# Positive entropy production for Cattaneo conduction

## Statement

Let a rigid conductor at rest have constant positive heat capacity per volume $c$, thermal conductivity $k$ and relaxation time $\tau$. Its temperature is $T=T_0+\theta>0$ with uniform $T_0$, its heat flux is $\mathbf q$, and there are no heat sources. Energy balance and the Cattaneo law read

$$
c\,\partial_t\theta=-\nabla\!\cdot\mathbf q,\qquad
\tau\,\partial_t\mathbf q+\mathbf q=-k\nabla\theta .
$$

Define the extended entropy density

$$
s=s_{\rm eq}(T)-\frac{\tau q^2}{2kT^2},\qquad s_{\rm eq}=s_0+c\ln\frac{T}{T_0}.
$$

To second order in $\theta$, $\mathbf q$ and their derivatives, its flux is $\mathbf q/T$ and its local production is

$$
\boxed{\;\sigma=\frac{q^2}{kT_0^2}\ge 0\;}
$$

To this order $q^2/(kT^2)$ and $q^2/(kT_0^2)$ coincide. The second-order density and flux,

$$
s_2=s_0+\frac{c\theta}{T_0}-\frac{c\theta^2}{2T_0^2}-\frac{\tau q^2}{2kT_0^2},
\qquad
\mathbf J_2=\frac{\mathbf q}{T_0}-\frac{\theta\,\mathbf q}{T_0^2},
$$

satisfy $\partial_t s_2+\nabla\!\cdot\mathbf J_2=q^2/(kT_0^2)$ as an identity, with no remainder.

**Conventions.** The flux $\mathbf q$ points along the energy transport. Production $\sigma$ is the source in $\partial_t s+\nabla\!\cdot\mathbf J=\sigma$. The conductivity is a scalar; for flow along one principal axis of a layered crystal, $k$ and $\tau$ are the values for that axis.

## Proof

Expanding the logarithm gives $c\ln(1+\theta/T_0)=c\theta/T_0-c\theta^2/(2T_0^2)$ up to third-order terms. Expanding $\mathbf q/T$ gives $\mathbf J_2$ up to third-order terms. In the flux part of the entropy, replacing $T$ by $T_0$ changes terms of third order and higher. This yields $s_2$ and $\mathbf J_2$.

Differentiate $s_2$ in time:

$$
\partial_t s_2=\left(\frac1{T_0}-\frac{\theta}{T_0^2}\right)c\,\partial_t\theta
-\frac{\tau}{kT_0^2}\,\mathbf q\cdot\partial_t\mathbf q .
$$

Energy balance replaces $c\,\partial_t\theta$ by $-\nabla\!\cdot\mathbf q$. The Cattaneo law replaces $-\tau\,\partial_t\mathbf q$ by $\mathbf q+k\nabla\theta$. Hence

$$
\partial_t s_2=-\frac{\nabla\!\cdot\mathbf q}{T_0}
+\frac{\theta\,\nabla\!\cdot\mathbf q+\mathbf q\cdot\nabla\theta}{T_0^2}
+\frac{q^2}{kT_0^2}.
$$

The middle numerator is $\nabla\!\cdot(\theta\mathbf q)$, so the first two terms are $-\nabla\!\cdot\mathbf J_2$. The last term is the production. It is a square divided by positive constants. $\square$

**The coefficient is fixed by the sign.** Replace the flux part of $s_2$ by $-\alpha q^2/2$ with constant $\alpha$, and keep $\mathbf J_2$. The same steps give

$$
\sigma_\alpha=\frac{\alpha q^2}{\tau}+\left(\frac{\alpha k}{\tau}-\frac1{T_0^2}\right)\mathbf q\cdot\nabla\theta .
$$

At one instant $\mathbf q$ and $\nabla\theta$ can be prescribed independently. If the bracket is nonzero, a sufficiently large gradient of suitable direction makes $\sigma_\alpha$ negative. Nonnegative production for all such states therefore requires $\alpha=\tau/(kT_0^2)$.

## The density with the full temperature factor

Keep $T$ instead of $T_0$ in the flux part of $s$. Its time derivative then contains the additional term $\tau q^2\,\partial_tT/(kT^3)$. With the flux $\mathbf q/T$, the balance becomes

$$
\sigma_T=\frac{q^2}{kT^2}\left(1+\frac{\tau\,\partial_tT}{T}\right)
=\frac{q^2}{kT^2}\left(1-\frac{\tau\,\nabla\!\cdot\mathbf q}{cT}\right).
$$

The second term in the bracket contributes to the production at third order. Where $\mathbf q\ne0$, the full expression is positive if and only if $\tau\,\nabla\!\cdot\mathbf q<cT$.

## Smallest model: one grating mode

A transient thermal grating of period $\Lambda$ and wavenumber $K=2\pi/\Lambda$ is written into a model graphite sheet, with heat flow along the in-plane axis $x$. One temperature amplitude and one flux amplitude suffice:

$$
\theta=A(t)\cos Kx,\qquad q=B(t)\sin Kx .
$$

Insertion into the two field equations gives the closed pair

$$
\dot A=-\frac{K}{c}B,\qquad \tau\dot B+B=kKA .
$$

The grating starts with $A(0)=A_0>0$ and $B(0)=0$. Introduce

$$
z=\frac t\tau,\qquad p=K\sqrt{\frac{k\tau}{c}},\qquad
A=A_0\,a,\qquad B=A_0\sqrt{\frac{kc}{\tau}}\;b .
$$

The model is now a two-by-two system with one parameter:

$$
\frac{d}{dz}\begin{pmatrix}a\\ b\end{pmatrix}
=\begin{pmatrix}0&-p\\ p&-1\end{pmatrix}\begin{pmatrix}a\\ b\end{pmatrix},
\qquad \begin{pmatrix}a\\ b\end{pmatrix}_{z=0}=\begin{pmatrix}1\\ 0\end{pmatrix}.
$$

For $p>1/2$ put $\nu=\sqrt{p^2-1/4}$. The solution is

$$
a=e^{-z/2}\left(\cos\nu z+\frac{\sin\nu z}{2\nu}\right),\qquad
b=\frac p\nu\,e^{-z/2}\sin\nu z .
$$

### Entropy of the mode

Average $s_2$ over one grating period. The term linear in $\theta$ vanishes, and $\cos^2Kx$ and $\sin^2Kx$ both average to $1/2$:

$$
\bar s_2-s_0=-S_*(a^2+b^2),\qquad S_*=\frac{cA_0^2}{4T_0^2}.
$$

Here $S_*a^2$ is the deficit of the equilibrium entropy and $S_*b^2$ is the deficit due to the flux. The matrix equation gives

$$
\frac{d}{dz}(a^2+b^2)=2a(-pb)+2b(pa-b)=-2b^2 .
$$

The exchange terms cancel, leaving the mean production $\bar\sigma=2S_*b^2/\tau$. The general formula gives the same result directly: the average of $q^2/(kT_0^2)$ is $B^2/(2kT_0^2)=2S_*b^2/\tau$. Since $a$ and $b$ decay to zero, the total entropy produced per volume is $S_*$.

The equilibrium part alone changes at the rate

$$
\frac{d}{dt}(-S_*a^2)=\frac{2S_*p}{\tau}\,ab,
$$

which is negative whenever $a$ and $b$ have opposite signs.

### When the equilibrium part falls

For $p>1/2$ the temperature amplitude first vanishes at $t_1$, and the flux amplitude first returns to zero at $t_2$:

$$
t_1=\frac{\tau}{\nu}\left(\pi-\arctan 2\nu\right),\qquad t_2=\frac{\pi\tau}{\nu}.
$$

Between these times $a<0<b$, so the equilibrium entropy falls. At $t_1$ the whole deficit is in the flux, and at $t_2$ it is in the temperature:

$$
a=0,\quad b^2=e^{-t_1/\tau}\quad (t=t_1);\qquad
a^2=e^{-t_2/\tau},\quad b=0\quad (t=t_2).
$$

The first value follows from $\sin(\nu t_1/\tau)=2\nu/\sqrt{1+4\nu^2}=\nu/p$. From $t_1$ to $t_2$ the equilibrium entropy thus falls by $S_*e^{-t_2/\tau}$, while the extended entropy rises by $S_*(e^{-t_1/\tau}-e^{-t_2/\tau})$.

For $p<1/2$ put $\mu=\sqrt{1/4-p^2}$. Then

$$
a=e^{-z/2}\left(\cosh\mu z+\frac{\sinh\mu z}{2\mu}\right),\qquad
b=\frac p\mu\,e^{-z/2}\sinh\mu z .
$$

Both are positive for $z>0$. In the limit $p=1/2$ they become $a=e^{-z/2}(1+z/2)$ and $b=(z/2)e^{-z/2}$, again positive. For a grating that starts without flux, the equilibrium entropy therefore falls at some time if and only if

$$
\Lambda<\Lambda_c=4\pi\sqrt{\frac{k\tau}{c}} .
$$

## Numbers for the model sheet

The given conditions are $T_0=$ 100 K, $\Lambda=$ 10000 nm and $A_0=$ 1 K. The assumed parameters are $c=$ 5 × 10⁵ J m⁻³ K⁻¹, $k=$ 5000 W m⁻¹ K⁻¹ and $\tau=$ 1 ns. All results below belong to this model and are not measured properties of graphite.

The coupling is $p=$ 1.99, with $\nu=$ 1.92. The threshold period is $\Lambda_c=$ 3.97 × 10⁴ nm, which exceeds $\Lambda$, so the amplitude changes sign. The scale of the entropy deficit is $S_*=$ 12.5 J m⁻³ K⁻¹.

The table follows the deficits in units of $S_*$. Its third row lies midway between $t_1$ and $t_2$.

| Time (ns) | Equilibrium part $a^2$ | Flux part $b^2$ | Sum |
|---|---:|---:|---:|
| 0 | 1 | 0 | 1 |
| 0.949 | 0 | 0.387 | 0.387 |
| 1.29 | 0.110 | 0.110 | 0.220 |
| 1.63 | 0.195 | 0 | 0.195 |

From the second row to the fourth, the equilibrium deficit grows while the sum shrinks. In absolute terms, the equilibrium entropy falls by 2.44 J m⁻³ K⁻¹ and the extended entropy rises by 2.40 J m⁻³ K⁻¹.

The mean entropy deficit in units of $S_*$ is plotted against time for the model sheet, with $p=$ 1.99 and $\tau=$ 1 ns held fixed. The equilibrium part $a^2$ falls to zero at $t_1$ and grows again until $t_2$, while the sum $a^2+b^2$ never increases. The gap between the two curves is the flux part $b^2$, which closes at $t_2$.

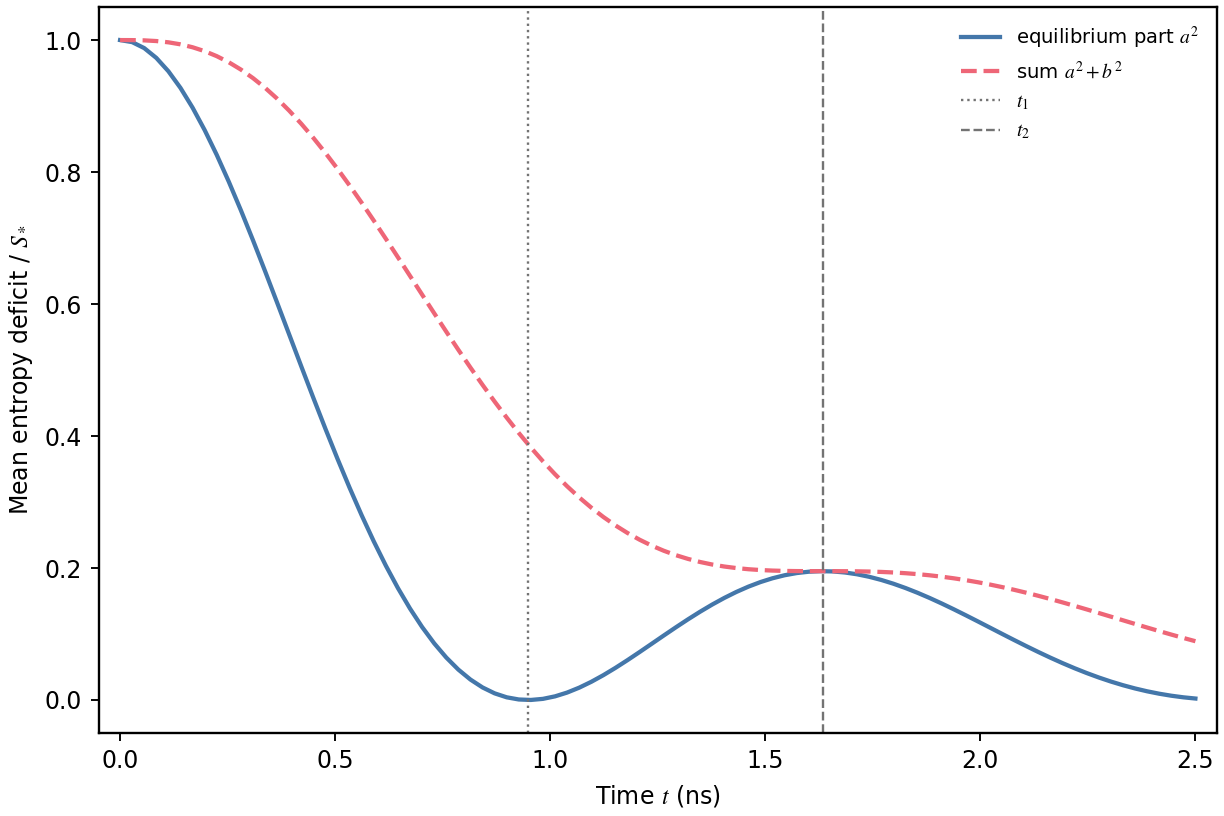

At $t_1$ the sheet has uniform temperature $T_0$, yet heat still flows. The flux amplitude is 9.84 × 10⁸ W m⁻². Where $\sin^2Kx=1$, the local production is 1.94 × 10¹⁰ W m⁻³ K⁻¹. The expression $-\mathbf q\cdot\nabla\theta/T_0^2$, obtained from the equilibrium entropy with flux $\mathbf J_2$, is zero everywhere at this instant.

## Comparison with the general statement

The mode reproduces the general balance term by term:

| General field | One grating mode, averaged |
|---|---|
| Second-order extended entropy | $s_0-S_*(a^2+b^2)$ |
| Net outflow of $\mathbf J_2$ | $0$, by periodicity |
| Production $q^2/(kT_0^2)$ | $2S_*b^2/\tau$ |

The mode also permits a test of the density with the full temperature factor. Because $a^2+b^2$ starts at 1 and never increases, $|a|\le1$ and $|b|\le1$. For $A_0<T_0$ this gives $T\ge T_0-A_0$ and

$$
\left|\frac{\tau\,\nabla\!\cdot\mathbf q}{cT}\right|
\le\frac{pA_0}{T_0-A_0}.
$$

For the model sheet the right side is 0.0201, which is below 1. Hence $\sigma_T\ge0$ at every position and time of this grating, with equality where $q=0$. The second-order production has the same sign property for every amplitude, because it is $q^2/(kT_0^2)$ identically.